# Kittel's two-sublattice antiferroelectric: notes on the strain that the result leaves out

**The result.** Two sublattices carry polarisations $P_a$ and $P_b$, and the free energy density is

$$F=f\,(P_a^2+P_b^2)+g\,P_aP_b+h\,(P_a^4+P_b^4),\qquad g>0,\; h>0 .$$

Antipolar order appears at $f=g/2$, with $(P_a-P_b)^2=(g-2f)/h$ below the transition. The inverse susceptibility is $f+g/2$ above and $2(g-f)$ below. Hence $\chi=1/g$ at the transition temperature $T_N$, and the slopes of $1/\chi$ below and above $T_N$ have the ratio $-2$.

The notes follow these lines in order. The assumption examined is that the lattice does not strain when the sublattices polarise.

## Notes on the printed result

**On "polarisations $P_a$ and $P_b$".** Each is the dipole moment of one sublattice divided by the whole volume, so the macroscopic polarisation is the sum $P=P_a+P_b$. The staggered polarisation is $A=P_a-P_b$. A field $E$ adds $-EP$ to $F$, and $\chi=dP/dE$ at $E=0$, in C/(V m). The number $\chi/\varepsilon_0$ is dimensionless.

**On "above" and "below".** The temperature enters through $f$ alone:

$$f=\frac g2+\alpha\,(T-T_N),\qquad \alpha>0 .$$

Every other coefficient is constant. A slope in $T$ is therefore $\alpha$ times a slope in $f$, and ratios of slopes are the same in both variables.

**On "antipolar order appears at $f=g/2$".** Insert $P_a=(P+A)/2$ and $P_b=(P-A)/2$:

$$F=\frac{2f+g}{4}P^2+\frac{2f-g}{4}A^2+\frac h8\left(P^4+6P^2A^2+A^4\right).$$

As $f$ falls, the coefficient of $A^2$ reaches zero at $f=g/2$. The coefficient of $P^2$ equals $g/2$ there and is still positive.

**On the silent step that $P_b=-P_a$.** Equal and opposite sublattices need a proof, since a state with unequal magnitudes might lie lower. Write $\rho=P_a^2+P_b^2$ and complete the squares:

$$F=\left(f-\frac g2\right)\rho+\frac h2\rho^2+\frac g2(P_a+P_b)^2+\frac h2\left(P_a^2-P_b^2\right)^2 .$$

The last two terms are never negative, and both vanish when $P_b=-P_a$. For any $\rho$ the antipolar state is thus the lowest. Minimising over $\rho$ gives $\rho=(g-2f)/(2h)$ for $f<g/2$. Since $A^2=2\rho$ in that state, the printed $(g-2f)/h$ follows.

**On "$2(g-f)$ below".** The curvature of $F$ along $P$, taken at $P=0$, is

$$\frac1\chi=f+\frac g2+\frac{3h}{2}A^2=f+\frac g2+\frac32(g-2f)=2(g-f).$$

The amplitude $A$ may be held fixed in this step. The mixed derivative $\partial^2F/\partial P\,\partial A=3hPA$ vanishes at $P=0$, so a small field leaves $A$ unchanged to first order.

**On "the ratio $-2$".** Differentiation with respect to $f$ gives $+1$ above and $-2$ below. The two branches meet at $1/\chi=g$, which makes a cusp. Because $d\chi=-\chi^2\,d(1/\chi)$ and $\chi$ is continuous, the one-sided slopes of $\chi$ at $T_N$ have the ratio $-2$ as well.

## Where the assumption enters

**On what $F$ does not contain.** No strain appears in $F$. The printed result therefore belongs to a body whose strain is held fixed while $A$ grows from zero.

Take a model antiferroelectric memory-oxide film between ideal electrodes, with the polarisation along its normal. The substrate holds the in-plane strains. The thickness strain $x$ is free, and there is no normal stress. The strain is counted from the stress-free thickness of the unpolarised film at the same temperature. The field $E$ is the voltage divided by that reference thickness, and the field energy of empty space is left out.

**On the form of the coupling.** Reversing both polarisations leaves $x$ unchanged, so terms with $x$ times an odd power of the polarisations drop out. Exchanging the sublattices also leaves $x$ unchanged, so $P_a^2$ and $P_b^2$ couple to it with equal strength. The lowest terms of this kind, with an elastic energy, give

$$F_x=F-q\,x\,(P_a^2+P_b^2)+\frac c2x^2,\qquad c>0 .$$

Here $c$ is the stiffness for thickness strain at fixed in-plane strain. The product $xP_aP_b$ is also allowed by both symmetries. It is set to zero as a premise of the model and restored in a later note.

**On which printed line is affected.** Zero normal stress means $\partial F_x/\partial x=0$, hence

$$x=\frac qc\,(P_a^2+P_b^2)=\frac{q}{2c}\,(P^2+A^2).$$

Above $T_N$ and without a field both polarisations vanish, and so does $x$. The onset $f=g/2$, the branch $f+g/2$ and the value $\chi=1/g$ at $T_N$ therefore survive. The assumption enters with the fourth-order terms, which fix the size of $A$ and the branch below $T_N$.

**On holding the film at a strain other than zero.** If $x$ is held at a constant value $x_h$, the coupling replaces $f$ by $f-qx_h$. The transition moves by $qx_h/\alpha$ in temperature, while the ratio stays at $-2$. What changes the ratio is a strain that follows the order, and not a strain as such.

## The correction derived

**On eliminating the strain.** Inserting the stress-free $x$ adds $-(q^2/2c)(P_a^2+P_b^2)^2$ to $F$. With the dimensionless number

$$\sigma=\frac{q^2}{c\,h}$$

the free energy becomes

$$F_{\rm free}=\frac{2f+g}{4}P^2+\frac{2f-g}{4}A^2+\frac h8\left[(1-\sigma)(P^4+A^4)+(6-2\sigma)P^2A^2\right].$$

The strain weakens the three fourth-order terms unequally. A mere rescaling of $h$ would multiply all three by the same factor and would leave the ratio at $-2$.

**On the condition $\sigma<1$.** In the completed squares, $h\rho^2/2$ turns into $h(1-\sigma)\rho^2/2$, and the other terms stay as they were. For $\sigma<1$ the antipolar state is again the lowest, with

$$A^2=\frac{g-2f}{h\,(1-\sigma)} .$$

For $\sigma>1$ the energy falls without bound along the antipolar direction, and the model would need terms of higher order. The rest of these notes takes $\sigma<1$.

**On the susceptibility of the free film.** The curvature along $P$ at $P=0$ is now

$$\frac1\chi=f+\frac g2+\frac{h(3-\sigma)}{2}A^2=g+\frac{g-2f}{1-\sigma}.$$

The slope with respect to $f$ is $-2/(1-\sigma)$ below the transition and still $+1$ above it. The corrected ratio is

$$R=-\frac{2}{1-\sigma}=-2\,(1+\sigma+\sigma^2+\dots).$$

The first correction to the ratio is thus $-2\sigma$. The first correction to $1/\chi$ itself is $+\sigma(g-2f)$. Both are of second order in $q$, so the sign of the electrostrictive coupling does not matter.

**On why the powers of $\sigma$ form a geometric series.** The spontaneous strain replaces $f$ by $f-qx$, which puts the film deeper in the ordered phase. Then $A^2=(g-2f+2qx)/h$, and with $x=qA^2/(2c)$ this reads

$$A^2=\frac{g-2f}{h}+\sigma A^2 .$$

One pass through this loop gives the first correction. Summing all passes gives the factor $1/(1-\sigma)$.

**On a relation that the strain leaves alone.** Both the rigid and the free film obey

$$\frac1\chi=g+hA^2 .$$

The strain changes how fast $A^2$ grows on cooling, but it does not change the susceptibility that belongs to a given $A^2$. The changed ratio of slopes is therefore the changed growth of $A^2$.

**On whether the measuring field must be slow.** In $F_x$ the mixed derivative $\partial^2F_x/\partial P\,\partial x=-qP$ vanishes at $P=0$. A small field produces no strain to first order. The same $\chi$ results whether the strain follows the field or stays frozen at its spontaneous value. A fast measurement on a free film thus gives $-2/(1-\sigma)$, and not the ratio $-2$ of the rigid film.

## How large it is in the model film

**On the parameters.** All the following values are assumed and define the model film:

- $g=$ 4 × 10⁹ V m/C
- $\alpha=$ 5 × 10⁶ V m/(C K)
- $h=$ 2 × 10¹⁰ V m⁵/C³
- $q=$ 2 × 10¹⁰ V m/C
- $c=$ 2 × 10¹¹ N/m²

They give $\sigma=$ 0.100, which meets the condition $\sigma<1$. At $T_N$ the film has $\chi/\varepsilon_0=$ 28.2, with or without strain.

**On the size of each quantity.** The table compares the rigid film, the first correction and the full factor $1/(1-\sigma)$ at 50 K below $T_N$. In the middle column $\chi/\varepsilon_0$ is computed from the corrected $1/\chi$.

| Quantity | Rigid | First correction included | Full |
|---|---|---|---|
| $A^2$ in C²/m⁴ | 0.0250 | 0.0275 | 0.0278 |
| $1/\chi$ in V m/C | 4.500 × 10⁹ | 4.550 × 10⁹ | 4.556 × 10⁹ |
| $\chi/\varepsilon_0$ | 25.10 | 24.82 | 24.79 |
| Ratio of slopes of $1/\chi$ | −2 | −2.20 | −2.22 |

The ratio changes by 11.1 percent of its rigid value. The first correction supplies 0.200 of the total change of 0.222 in magnitude.

**On why $\chi$ shows less of it than the slope.** The relative change of $1/\chi$ is

$$\frac{\sigma}{1-\sigma}\;\frac{g-2f}{2(g-f)} .$$

The first factor is the relative change of the slope. The second is the share of $1/\chi$ that comes from the order, and at this temperature it equals 0.111. As a result $1/\chi$ rises by 1.23 percent.

**On the strain behind these numbers.** The spontaneous thickness strain at this temperature is $x=qA^2/(2c)=$ 0.139 percent. It acts like a rise of the transition temperature by $qx/\alpha=$ 5.56 K. The film thus responds as a rigid film would at 55.6 K below its transition. This is the distance $T_N-T$ divided by $1-\sigma$.

**On reading the ratio from $\chi$ and not from $1/\chi$.** In this model each branch of $1/\chi$ is a straight line in $T$, but $\chi$ is curved. Compare the drops of $\chi$ from its peak at equal distances $\Delta$ below and above $T_N$:

$$\frac{\text{drop below}}{\text{drop above}}=\frac{2}{1-\sigma}\;\frac{g+\alpha\Delta}{g+2\alpha\Delta/(1-\sigma)} .$$

With $\Delta=$ 50 K this is 2.07 for the free film and 1.89 for the rigid one. The limit $\Delta\to0$ gives 2.22 and 2. Solving $R=-2/(1-\sigma)$ for $\sigma$ gives $\sigma=1+2/R$. If the finite drops are taken for the slopes, the free film yields $\sigma=$ 0.0353, whereas its true value is 0.100. The straight branches of $1/\chi$ avoid this error.

## If the strain also acts between the sublattices

**On the term set aside earlier.** Add $-r\,x\,P_aP_b$ to $F_x$, so that strain changes $g$ as well as $f$. Zero normal stress now gives

$$x=\frac1c\left[\frac{2q+r}{4}P^2+\frac{2q-r}{4}A^2\right].$$

Eliminating $x$ and repeating the two steps for $A^2$ and $1/\chi$ leads to

$$R=-2\,\frac{h-r(2q-r)/(4c)}{h-(2q-r)^2/(4c)} ,$$

provided the denominator is positive. The antipolar state is then a local minimum near $T_N$, since the coefficients of $A^4$ and $P^2$ are positive there. To first order in $1/c$,

$$R\approx-2\left[1+\frac{(2q-r)(q-r)}{2ch}\right].$$

For $r=0$ the bracket is $1+\sigma$, as before.

**On the sign of the correction.** The cusp is steeper below $T_N$ than the rigid ratio when $(2q-r)(q-r)>0$, and less steep when this product is negative. At $r=q$ the numerator and the denominator of $R$ coincide, and the ratio is $-2$ although the film strains. A ratio of $-2$ therefore does not prove that the lattice is rigid.

**On the size in the model film.** With the other parameters unchanged, an assumed $r=q/2$ gives $R=$ −2.08, and an assumed $r=-q/2$ gives $R=$ −2.44. The value −2.22 in the table belongs to the premise $r=0$. Knowing $q$, $c$ and $h$ fixes the correction once $r$ is known too.

The ratio $R$ of the free film crosses the rigid value −2 twice, at $r=q$ and at $r=2q$. It is plotted against $r/q$, with $q$, $c$ and $h$ held at the values of the model film. Between the crossings its magnitude is slightly below 2, while towards negative $r$ it grows well beyond 2.

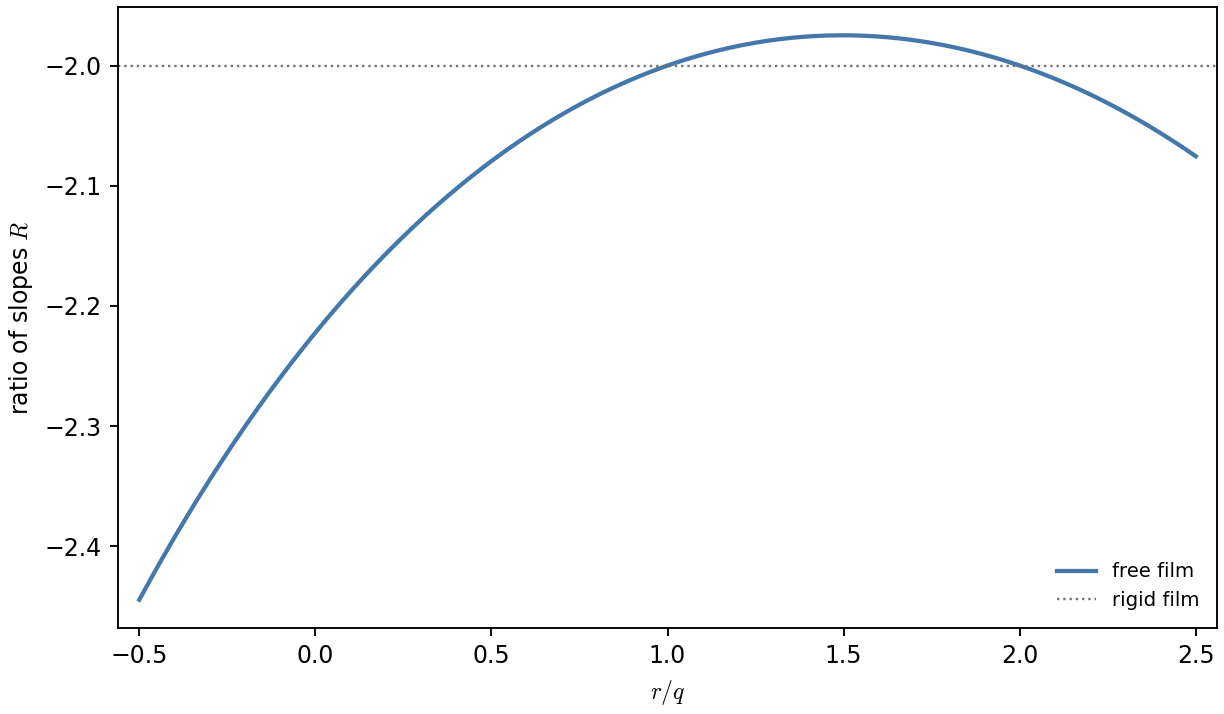

